# GRW master equation, amplification and heating

The Ghirardi–Rimini–Weber (GRW) model adds random localisations, called hits, to the Schrödinger equation. It has two parameters: a rate $\lambda$ and a length $r_C$.

## Premises and conventions

1. **System.** There are $N$ distinguishable, spinless, nonrelativistic particles with masses $m_i$, positions $\hat{\mathbf q}_i$ and momenta $\hat{\mathbf p}_i$. Between hits the normalised state $\psi$ obeys the Schrödinger equation with the time-independent Hamiltonian $H=\sum_i \hat{\mathbf p}_i^2/2m_i+V(\hat{\mathbf q}_1,\dots,\hat{\mathbf q}_N)$. The mean kinetic and potential energies are finite.
2. **Timing.** Each particle is hit at the times of its own Poisson process of rate $\lambda$. These processes are independent of one another and of the state.
3. **Effect.** A hit on particle $i$ with centre $\mathbf a$ replaces $\psi$ by $L_i(\mathbf a)\psi/\|L_i(\mathbf a)\psi\|$, where

$$L_i(\mathbf a)=(\pi r_C^2)^{-3/4}\exp\left[-\frac{(\hat{\mathbf q}_i-\mathbf a)^2}{2r_C^2}\right].\tag{1}$$

4. **Centre.** The centre is drawn with probability density $P_i(\mathbf a)=\|L_i(\mathbf a)\psi\|^2$.

Equation (1) fixes the width convention: $L_i^2$ is a Gaussian of variance $r_C^2/2$ along each axis. Since $\int_{-\infty}^{\infty}e^{-u^2/r_C^2}\,du=\sqrt\pi\,r_C$, we have $\int d^3a\,L_i(\mathbf a)^2=1$, so $P_i$ integrates to one for every normalised state.

The density operator $\rho$ is the average of $|\psi\rangle\langle\psi|$ over the initial ensemble and over the times and centres of the hits.

## Step 1: average over one hit

Weight each outcome of a hit on particle $i$ with its probability density:

$$\int d^3a\,P_i(\mathbf a)\,\frac{L_i(\mathbf a)|\psi\rangle\langle\psi|L_i(\mathbf a)}{\|L_i(\mathbf a)\psi\|^2}=\int d^3a\,L_i(\mathbf a)|\psi\rangle\langle\psi|L_i(\mathbf a).$$

By premise 4 the weight cancels the denominator. The result is linear in $|\psi\rangle\langle\psi|$, so it can be averaged over the ensemble, giving the map

$$\mathcal T_i[\rho]=\int d^3a\,L_i(\mathbf a)\,\rho\,L_i(\mathbf a).\tag{2}$$

## Step 2: the master equation

By premise 2, in a short interval $dt$ no particle is hit with probability $1-N\lambda\,dt$, and particle $i$ is hit once with probability $\lambda\,dt$, both to first order in $dt$. Two or more hits have probability of order $dt^2$. Schrödinger evolution within an interval containing a hit also contributes at order $dt^2$. Hence

$$\rho(t+dt)=(1-N\lambda\,dt)\left(\rho-\frac{i}{\hbar}[H,\rho]\,dt\right)+\lambda\,dt\sum_i\mathcal T_i[\rho]+O(dt^2).$$

Subtract $\rho(t)$, divide by $dt$ and let $dt\to0$:

$$\boxed{\frac{d\rho}{dt}=-\frac{i}{\hbar}[H,\rho]-\lambda\sum_{i=1}^N\big(\rho-\mathcal T_i[\rho]\big)}\tag{3}$$

This equation is closed in $\rho$. Two ensembles with the same initial density operator therefore have the same density operator at all later times.

## Step 3: damping in position space

Let $x=(\mathbf x_1,\dots,\mathbf x_N)$ and $y=(\mathbf y_1,\dots,\mathbf y_N)$ be two configurations, and write $\rho(x,y)=\langle x|\rho|y\rangle$. The operators (1) are diagonal in position, so (2) multiplies $\rho(x,y)$ by

$$(\pi r_C^2)^{-3/2}\int d^3a\,\exp\left[-\frac{(\mathbf x_i-\mathbf a)^2+(\mathbf y_i-\mathbf a)^2}{2r_C^2}\right].$$

Complete the square:

$$(\mathbf x_i-\mathbf a)^2+(\mathbf y_i-\mathbf a)^2=2\left(\mathbf a-\frac{\mathbf x_i+\mathbf y_i}{2}\right)^2+\frac{(\mathbf x_i-\mathbf y_i)^2}{2}.$$

The integral over $\mathbf a$ gives $(\pi r_C^2)^{3/2}$ and cancels the prefactor, leaving

$$\langle x|\mathcal T_i[\rho]|y\rangle=e^{-(\mathbf x_i-\mathbf y_i)^2/4r_C^2}\,\rho(x,y).\tag{4}$$

Equation (3) becomes

$$\partial_t\rho(x,y)=-\frac{i}{\hbar}\langle x|[H,\rho]|y\rangle-\sum_i\Gamma(\mathbf x_i-\mathbf y_i)\,\rho(x,y),\tag{5}$$

with the damping rate

$$\boxed{\Gamma(\mathbf s)=\lambda\left[1-e^{-s^2/4r_C^2}\right]}\tag{6}$$

Because $\Gamma(0)=0$, the hit term leaves the diagonal of $\rho$ unchanged and preserves the trace. For $s\ll r_C$ the leading term of the expansion is $\Gamma\simeq\lambda s^2/4r_C^2$. For $s\gg r_C$ the rate saturates at $\lambda$.

## Step 4: amplification

Let $M=\sum_i m_i$ be the total mass and $\mathbf Q=\sum_i m_i\mathbf q_i/M$ the centre of mass, with conjugate momentum $\hat{\mathbf P}=\sum_i\hat{\mathbf p}_i$. Let $\xi$ denote $3(N-1)$ independent relative coordinates, linear in the differences $\mathbf q_i-\mathbf q_j$. Then

$$\mathbf q_i=\mathbf Q+\mathbf f_i(\xi),$$

where $\mathbf f_i$ does not depend on $\mathbf Q$. We add the premise that the Hamiltonian separates as $H=H_{\rm cm}+H_{\rm int}$, with $H_{\rm cm}=\hat{\mathbf P}^2/2M+U(\hat{\mathbf Q})$ and $H_{\rm int}$ acting on the relative coordinates.

The state of the centre of mass is the partial trace

$$\rho_{\rm cm}(\mathbf Q,\mathbf Q')=\int d\xi\,\rho(\mathbf Q,\xi;\mathbf Q',\xi).$$

Both arguments contain the same $\xi$, so for every particle

$$\mathbf x_i-\mathbf y_i=\mathbf Q+\mathbf f_i(\xi)-\mathbf Q'-\mathbf f_i(\xi)=\mathbf Q-\mathbf Q'.$$

The $N$ damping terms in (5) are therefore equal and come out of the integral. The partial trace of $[H_{\rm int},\rho]$ vanishes by cyclicity of the trace over $\xi$. Thus

$$\boxed{\partial_t\rho_{\rm cm}(\mathbf Q,\mathbf Q')=-\frac{i}{\hbar}\langle\mathbf Q|[H_{\rm cm},\rho_{\rm cm}]|\mathbf Q'\rangle-N\,\Gamma(\mathbf Q-\mathbf Q')\,\rho_{\rm cm}(\mathbf Q,\mathbf Q')}\tag{7}$$

The centre of mass obeys the one-particle equation with mass $M$, the same $r_C$, and rate $N\lambda$. The internal state has dropped out. Equation (7) therefore holds in particular for $N$ rigidly bound constituents, whatever the size of the body relative to $r_C$.

## Step 5: heating

Write the Gaussian in (4) as a Fourier integral:

$$e^{-s^2/4r_C^2}=\int d^3k\,w(\mathbf k)\,e^{i\mathbf k\cdot\mathbf s},\qquad w(\mathbf k)=\left(\frac{r_C^2}{\pi}\right)^{3/2}e^{-r_C^2k^2}.$$

The weight $w$ is normalised, with zero mean and variance $1/2r_C^2$ per axis, so the mean of $k^2$ is $3/2r_C^2$. With $\mathbf s=\mathbf x_i-\mathbf y_i$, equation (4) is the position representation of

$$\mathcal T_i[\rho]=\int d^3k\,w(\mathbf k)\,e^{i\mathbf k\cdot\hat{\mathbf q}_i}\,\rho\,e^{-i\mathbf k\cdot\hat{\mathbf q}_i}.\tag{8}$$

The canonical commutator gives $e^{-i\mathbf k\cdot\hat{\mathbf q}_i}\,\hat{\mathbf p}_i\,e^{i\mathbf k\cdot\hat{\mathbf q}_i}=\hat{\mathbf p}_i+\hbar\mathbf k$, so the averaged hit acts as a random momentum kick $\hbar\mathbf k$. The potential and the other momenta commute with $\hat{\mathbf q}_i$ and are unchanged. Using cyclicity of the trace,

$$\operatorname{Tr}\big(H\,\mathcal T_i[\rho]\big)-\operatorname{Tr}(H\rho)=\int d^3k\,w(\mathbf k)\,\frac{2\hbar\mathbf k\cdot\langle\hat{\mathbf p}_i\rangle+\hbar^2k^2}{2m_i}=\frac{3\hbar^2}{4m_ir_C^2}.$$

Multiply (3) by $H$ and take the trace. The commutator term gives zero, and so

$$\boxed{\frac{d\langle H\rangle}{dt}=\sum_{i=1}^N\frac{3\hbar^2\lambda}{4m_ir_C^2}}\tag{9}$$

Each particle contributes a constant power, independent of the state and of $V$.

A kick on any particle also shifts $\hat{\mathbf P}$ by $\hbar\mathbf k$. The same calculation for $H_{\rm cm}$ then gives

$$\frac{d\langle H_{\rm cm}\rangle}{dt}=\frac{3\hbar^2N\lambda}{4Mr_C^2}.\tag{10}$$

For equal masses $m=M/N$ this is the power of a single particle, a fraction $1/N$ of (9). The remaining fraction $1-1/N$ goes into internal energy.

## Step 6: fringes in a Talbot–Lau interferometer

We model the interferometer with these further premises:

- Three thin, infinitely wide gratings of period $d$ stand a distance $D$ apart. The body moves along the beam at a fixed speed $v$, so they act at times $0$, $\tau$ and $2\tau$, with $\tau=D/v$.
- Between gratings the centre of mass moves freely.
- Grating $b$ multiplies the wave function by a periodic amplitude $g_b(x)$, where $x$ now denotes the centre-of-mass coordinate across the slits.
- The incident beam is uniform, $\rho(x,y)=C(x-y)$ with $C(0)=1$. It is incoherent in the sense that $C(s)=0$ for $|s|\ge\ell$, where $\ell=h\tau/Md$ and $h=2\pi\hbar$.

Tracing (7) over the other two directions sets their separations to zero. With $X=(x+y)/2$ and $s=x-y$ we have $\partial_x^2-\partial_y^2=2\,\partial_X\partial_s$, and therefore

$$\partial_t\rho=\frac{i\hbar}{M}\,\partial_X\partial_s\rho-N\Gamma(s)\,\rho.$$

Expand $\rho=\sum_n\rho_n(s,t)\,e^{inKX}$ with $K=2\pi/d$. Each harmonic obeys

$$\partial_t\rho_n+\frac{n\hbar K}{M}\,\partial_s\rho_n=-N\Gamma(s)\,\rho_n.$$

Along a characteristic, $s$ advances by $n\hbar K\tau/M=n\ell$ in one flight. Integrating along it gives

$$\rho_n(s,t+\tau)=\rho_n(s-n\ell,t)\exp\left[-N\tau\int_0^1\Gamma(s-n\ell u)\,du\right].\tag{11}$$

A grating multiplies $\rho$ by

$$g_b(X+s/2)\,g_b^*(X-s/2)=\sum_jB_j^{(b)}(s)\,e^{ijKX},$$

which defines the coefficients $B_j^{(b)}$. The density arriving at the third grating has harmonics $\rho_n(0,2\tau)$. Follow them backwards, with $\tau^-$ and $\tau^+$ the instants just before and after the second grating. Since $\Gamma$ is even,

$$\rho_n(0,2\tau)=\rho_n(-n\ell,\tau^+)\exp\left[-N\tau\int_0^1\Gamma(n\ell u)\,du\right],$$

$$\rho_n(-n\ell,\tau^+)=\sum_jB^{(2)}_{n-j}(-n\ell)\,\rho_j(-n\ell,\tau^-),$$

$$\rho_j(-n\ell,\tau^-)=C(s_j)\,B_j^{(1)}(s_j)\exp\left[-N\tau\int_0^1\Gamma(n\ell+j\ell u)\,du\right],$$

where $s_j=-(n+j)\ell$. The factor $C(s_j)$ vanishes unless $j=-n$. For that term the substitution $u\to1-u$ makes the two exponents equal, so

$$\rho_n(0,2\tau)=B^{(1)}_{-n}(0)\,B^{(2)}_{2n}(-n\ell)\,R_n,\qquad R_n=\exp\left[-2N\tau\int_0^1\Gamma(n\ell u)\,du\right].\tag{12}$$

With the third grating displaced by $x_0$, the transmitted signal is proportional to $\sum_nS_ne^{inKx_0}$, where $S_n=\rho_n(0,2\tau)\,B^{(3)}_{-n}(0)$. Define the visibility as $\mathcal V=2|S_1|/S_0$, and let $\mathcal V_0$ be its value for $\lambda=0$. Since $R_0=1$, we have $\mathcal V=\mathcal V_0R_1$. Inserting (6) into (12) and doing the Gaussian integral gives

$$\mathcal V=\mathcal V_0\,e^{-\eta},\qquad\eta=2N\lambda\tau\,G,\qquad G=1-\frac{\sqrt\pi\,r_C}{\ell}\operatorname{erf}\left(\frac{\ell}{2r_C}\right).\tag{13}$$

Here $2N\lambda\tau$ is the mean number of hits in flight. The factor $G$ is the average of $\Gamma/\lambda$ over a separation that grows linearly from zero to $\ell$ and shrinks back to zero.

## Numerical illustration: C₆₀

We model a C₆₀ molecule of mass $M$ = 720 amu as an assumed set of $N$ = 720 distinguishable bound particles of equal mass, one for each nucleon, with no hits assigned to electrons. The assumed collapse parameters are $\lambda$ = 10⁻¹⁶ s⁻¹ and $r_C$ = 100 nm. The assumed interferometer has $d$ = 1000 nm, $D$ = 0.2 m and $v$ = 100 m/s.

| Quantity | Value in the model |
|---|---|
| Time between gratings, $\tau$ | 2 ms |
| Separation at the second grating, $\ell$ | 1110 nm |
| Ratio $\ell/r_C$ | 11.1 |
| Amplified rate, $N\lambda$ | 7.20 × 10⁻¹⁴ s⁻¹ |
| Mean number of hits, $2N\lambda\tau$ | 2.88 × 10⁻¹⁶ |
| Averaging factor, $G$ | 0.840 |
| Visibility exponent $\eta$, from (13) | 2.42 × 10⁻¹⁶ |
| Total heating power, from (9) | 2.26 × 10⁻²² eV/s |
| Centre-of-mass heating power, from (10) | 3.14 × 10⁻²⁵ eV/s |

During the flight the model molecule gains a mean energy of 9.03 × 10⁻²⁵ eV. Its fractional loss of visibility, $1-e^{-\eta}$, is at most 2.42 × 10⁻¹⁶. Because $\eta$ is proportional to $\lambda$, the hits would halve the visibility of this interferometer, at the same $r_C$, for a rate per particle of $\lambda\ln2/\eta$ = 0.286 s⁻¹.

This rate levels off at $\ln2/(2N\tau)$ = 0.241 s⁻¹ for $r_C\ll\ell$, where $G\to1$, as the plot against $r_C$ shows for fixed $N$ = 720, $\tau$ = 2 ms and $\ell$ = 1110 nm. For $r_C\gg\ell$ the quadratic limit of (6) gives $G\simeq\ell^2/12r_C^2$, so the required rate grows as $r_C^2$. The two limits meet at $r_C=\ell/\sqrt{12}$ = 320 nm, and the assumed $r_C$ = 100 nm lies on the plateau side.

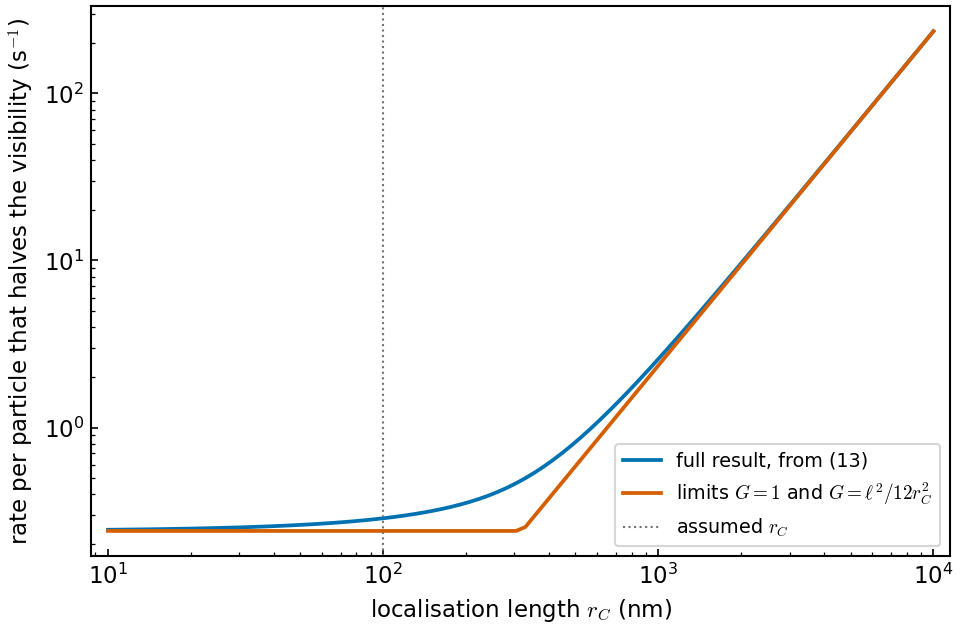

